A packet of stored electrons abutting the drain of an n-channel cell raises a barrier in the channel, and drain bias lowers it. I call the packet fully masked when no point of the channel lies higher in electron energy than the unshifted long channel. I derive the smallest drain bias that achieves this, first by matching local solutions and then by superposing the responses to thin strips of charge.

Model and conventions

I measure y from the drain edge toward the source, and a prime means d/dy. The polysilicon channel is a model film: homogeneous, fully depleted, of thickness t and permittivity ε, with a uniform fixed charge density −qN, where q > 0 is the elementary charge. It holds no mobile charge and no separate grain-boundary charge.

My quasi-two-dimensional premises are that one potential ψ(y) represents the whole cross-section of the film, that the field in the gate stack is normal to the film, and that no flux leaves the back face. The stack has capacitance C per unit area and the gate is at V_G. Stored charge moves the local flat-band voltage from V_FB to V_FB + d(y), with d > 0 for electrons. Gauss's law for a slice of the film reads

εt ψ″ + C[V_G − V_FB − d(y) − ψ] = qNt.

I define the natural length by λ² = εt/C and the long-channel potential by ψ_0 = V_G − V_FB − qNt/C. The departure u = ψ − ψ_0 then obeys

λ²u″ − u = d(y).   (1)

The packet has d = D > 0 for 0 < y < w and d = 0 beyond. I write a = w/λ. Since d is bounded, u and u′ are continuous.

The source is grounded and both junctions have the built-in potential V_bi. The drain therefore fixes ψ(0) = V_bi + V_D, or

u(0) = U = V_D + S,   with S = V_bi − ψ_0.   (2)

I take S ≥ 0 and V_D ≥ 0. The source is infinitely remote until I restore it at the end, so the second boundary condition is that u stays bounded as y → ∞.

An electron's potential energy, counted from that in the unshifted channel, is −qu. A barrier above the unshifted channel is thus a place where u < 0, and full masking means u(y) ≥ 0 for all y ≥ 0.

Route 1: matching at the packet edge

Beyond the packet, (1) is homogeneous, and its bounded solution is

u = A exp[−(y − w)/λ]   for y ≥ w,   (3)

where A = u(w) is still unknown. At the packet edge this gives the value A and the slope −A/λ.

Inside the packet the constant −D is a particular solution. I centre the homogeneous solutions on the edge:

u = −D + c₁ cosh[(w − y)/λ] + c₂ sinh[(w − y)/λ].

Continuity of u at y = w gives c₁ = A + D. Continuity of u′ gives −c₂/λ = −A/λ, so c₂ = A. The two terms in A combine into an exponential:

u = D{cosh[(w − y)/λ] − 1} + A exp[(w − y)/λ]   for 0 ≤ y ≤ w.   (4)

The drain condition (2) now reads U = D(cosh a − 1) + A exp(a), so

A = exp(−a)[U − D(cosh a − 1)].   (5)

If A < 0, then u(w) < 0 and a barrier remains. If A ≥ 0, then (3) is non-negative, and so are both terms of (4), because cosh is at least 1. The packet is therefore fully masked if and only if A ≥ 0. With U = V_D + S this is

V_D ≥ V_c = D[cosh(w/λ) − 1] − (V_bi − ψ_0).   (6)

The same solution gives the barrier that is left below V_c. Inserting (5) in (4) and collecting exponentials, I get

u = −D + P exp(−y/λ) + Q exp(y/λ),

Q = (D/2) exp(−a),   P = U + D − Q.

Both coefficients are positive, so this expression has a single minimum, at

y_m = (λ/2) ln(P/Q).   (7)

The minimum has y_m > 0 because P − Q = U + D[1 − exp(−a)] > 0. It has y_m < w when P < Q exp(2a), which rearranges to U + D < D cosh a, that is, to V_D < V_c. In that case (3) rises from A < 0 toward zero, so (7) is the minimum over the whole channel. The two exponential terms each equal √(PQ) there, and the barrier height is qB with

B = D − 2√(PQ)   for 0 ≤ V_D ≤ V_c.   (8)

As V_D rises to V_c, P rises to (D/2) exp(a). Then B falls to zero and y_m moves out to w. At the threshold A = 0, so the whole channel beyond the packet sits at ψ_0.

Route 2: superposition and a monotonic function

I start again from (1) and (2) and leave the shape of the packet open. Let d(y) be any bounded, piecewise continuous, non-negative profile that vanishes for y > w.

First I need the response to a thin strip of charge at y = s. On an infinite line, the bounded solution of g − λ²g″ = δ(y − s) is

g = exp(−|y − s|/λ)/(2λ).

It solves the homogeneous equation on either side of s, and its slope jumps by −1/λ² at s, as the delta function requires. The drain holds its potential fixed, so the response must vanish at y = 0. I enforce this with an image of opposite sign at −s:

G(y,s) = {exp(−|y − s|/λ) − exp[−(y + s)/λ]}/(2λ).

Written out on the two sides of the strip,

G = (1/λ) sinh(s/λ) exp(−y/λ)   for s ≤ y,

G = (1/λ) sinh(y/λ) exp(−s/λ)   for s ≥ y.

The drain alone contributes U exp(−y/λ). Adding all the strips gives

u(y) = U exp(−y/λ) − ∫[0,∞] G(y,s) d(s) ds.   (9)

This solution is unique. The difference of two solutions solves the homogeneous equation and vanishes at the drain, so it is a multiple of sinh(y/λ), and boundedness makes that multiple zero.

To decide the sign of u without locating its minimum, I divide out the decay of the drain term. The function H(y) = exp(y/λ) u(y) has the same sign as u, and (9) gives

H(y) = U − (1/λ) ∫[0,y] sinh(s/λ) d(s) ds − (1/λ) exp(y/λ) sinh(y/λ) J(y),

J(y) = ∫[y,∞] exp(−s/λ) d(s) ds.

When I differentiate H, the two moving limits contribute −sinh(y/λ) d(y)/λ and +sinh(y/λ) d(y)/λ, which cancel. The derivative of exp(y/λ) sinh(y/λ) is exp(2y/λ)/λ, which leaves

H′(y) = −exp(2y/λ) J(y)/λ².   (10)

Since d ≥ 0, J is non-negative and H never increases. For y ≥ w, J vanishes and H is constant. That constant is thus the least value of H, and it equals U − U_c, where

U_c = (1/λ) ∫[0,w] d(s) sinh(s/λ) ds.   (11)

Hence u ≥ 0 everywhere if and only if U ≥ U_c. For the uniform packet,

U_c = (D/λ) ∫[0,w] sinh(s/λ) ds = D[cosh(w/λ) − 1].

With U = V_D + V_bi − ψ_0, the condition is

V_D ≥ D[cosh(w/λ) − 1] − (V_bi − ψ_0),

in agreement with (6). Equation (11) also shows how the bias is shared among the strips. Each counts with the weight sinh(s/λ), which vanishes at the drain and grows with distance from it.

Numbers for the model channel

I take w = 40 nm and λ = 30 nm, so a = 1.33 and cosh a − 1 = 1.029. I assume the model parameters D = 2 V, V_bi = 0.9 V and ψ_0 = 0.5 V, and the following results belong to that model. They give S = 0.40 V, U_c = 2.06 V and

V_c = 1.66 V.

Below this bias, (7) and (8) give the height of the barrier and its distance from the drain:

V_D = 0 V: qB = 499 meV at y_m = 31.4 nm

V_D = 0.5 V: qB = 333 meV at y_m = 34.5 nm

V_D = 1 V: qB = 181 meV at y_m = 37.1 nm

V_D = 1.5 V: qB = 41.9 meV at y_m = 39.4 nm

The plot below shows the electron energy −qu from (3) and (4) against y/λ for these four biases and for V_D = V_c, with a = 1.33, D = 2 V and S = 0.40 V held fixed. As V_D rises, the barrier falls and its top moves out toward the packet edge. At V_c = 1.66 V the energy reaches zero, the level of the unshifted channel, at the edge and stays there beyond it.

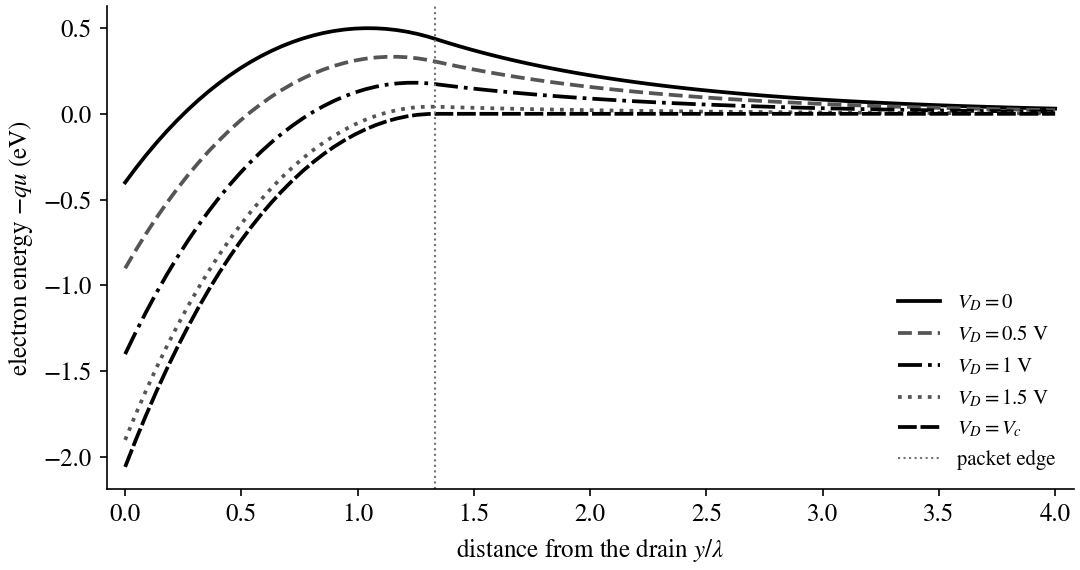

Setting V_c = 0 in (6) shows that the built-in potential alone masks a packet of the same D up to the width λ arccosh(1 + S/D) = 18.7 nm.

What each route assumes

Route 1 assumes that the shift is constant over the packet, begins at the drain edge and ends in a step. I used this for the constant particular solution and for matching at a single point. For that shape the route yields the height and position of the remaining barrier as well as the threshold.

Route 2 assumes that the responses to the strips add, which holds because λ in (1) depends on neither u nor d. It needs no uniformity, but it needs d ≥ 0 to fix the sign of (10). For a profile of mixed sign, U ≥ U_c is still necessary, since H = U − U_c beyond the packet, but my proof of sufficiency does not cover that case.

To use this freedom of shape, I keep the same integrated shift Dw and let it fall linearly from 2D at the drain to zero at w. Equation (11) gives U_c = 2D[(sinh a)/a − 1], and the masking bias drops to 0.895 V. The integrated shift therefore does not determine the threshold.

Both routes assume (1), with its depleted homogeneous film and uniform λ, and a drain edge fixed at y = 0. Both hold V_G fixed. Since ψ_0 follows V_G one for one, so does V_c within the range S ≥ 0.

Both also assume a remote source. To remove this premise I put the source at y = L > w, where u(L) = S, and look for the solution that touches zero at a point y_c inside the packet. With u = u′ = 0 at y_c, and with value and slope continuous at w, it is

u = D{cosh[(y − y_c)/λ] − 1}   for y ≤ w,

u = D{cosh[(y − y_c)/λ] − cosh[(y − w)/λ]}   for y ≥ w.

The source condition fixes

y_c = L − λ arccosh{cosh[(L − w)/λ] + S/D},   (12)

and I require parameters for which y_c > 0. This solution is nowhere negative. A change ΔU of the drain value adds ΔU sinh[(L − y)/λ]/sinh(L/λ), so any decrease makes u(y_c) negative and any increase keeps u ≥ 0. The threshold of the finite channel is therefore (6) with w replaced by y_c.

For S > 0, (12) gives y_c < w, and y_c → w as L → ∞. Condition (6) is thus sufficient at finite length and becomes necessary as well in the long-channel limit. For an assumed L = 200 nm, I find y_c = 39.94 nm and a threshold of 1.650 V, which lies 6.8 mV below the remote-source value.